# Choosing the length of a model chain

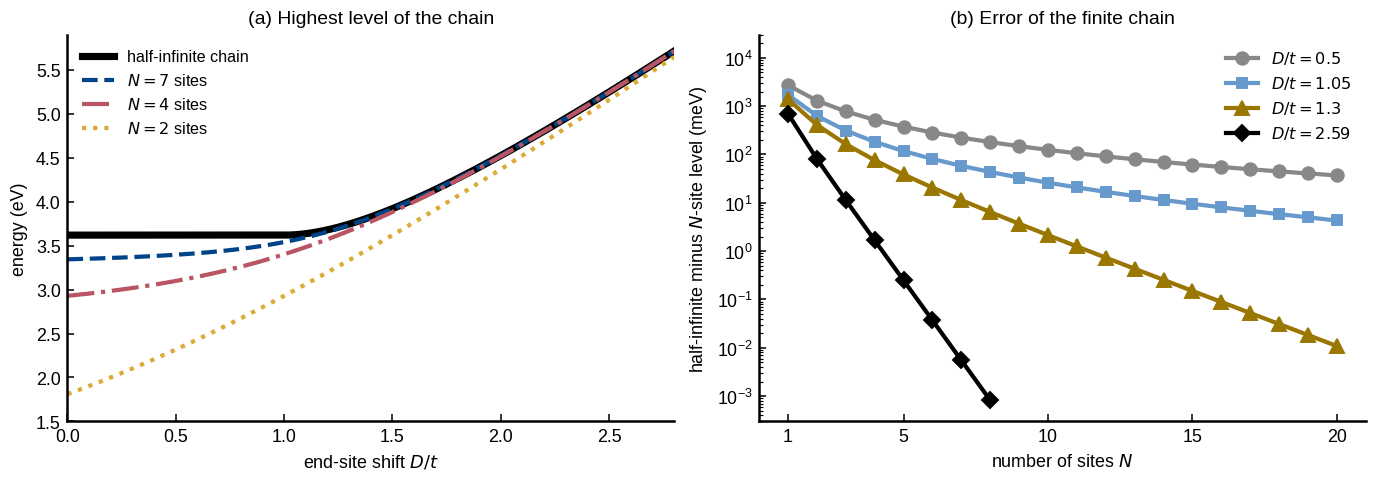

Diagonalising an $N$-site tight-binding chain approximates the top level of a half-infinite one. Neighbours are coupled by hopping of strength $t=1.81$ eV; the first site is raised by $D$.

**1. How much does each extra site gain at $D/t=2.59$?**

In (b), the black diamonds fall from about 1.7 meV at $N=4$ to 0.0008 meV at $N=8$. That is a factor near 2000 in four steps, or $2000^{1/4}\approx6.7$ per site.

**2. What sets this factor?**

The end state's amplitude shrinks by $t/D$ per site. The energy error from cutting off its tail follows the amplitude squared, so each site gains $(D/t)^2\approx6.7$. For the olive triangles, the same rule gives $1.3^2\approx1.7$ at large $N$.

**3. Why does the grey curve keep flattening?**

At $D/t=0.5$ nothing is bound to the end. The top level is a standing wave across the whole chain, and its error eventually falls as $1/N^2$: doubling a long chain gains only a factor of four.

**4. When does the matrix reveal that the state at $D/t=1.05$ is bound?**

The true level lies $t(1.05+1/1.05-2)\approx4.3$ meV above the band edge, the black plateau in (a). The error must drop below that. Follow the light-blue squares to find which chain just reaches the edge; all shorter ones place the level inside the band.

Time and hardware: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
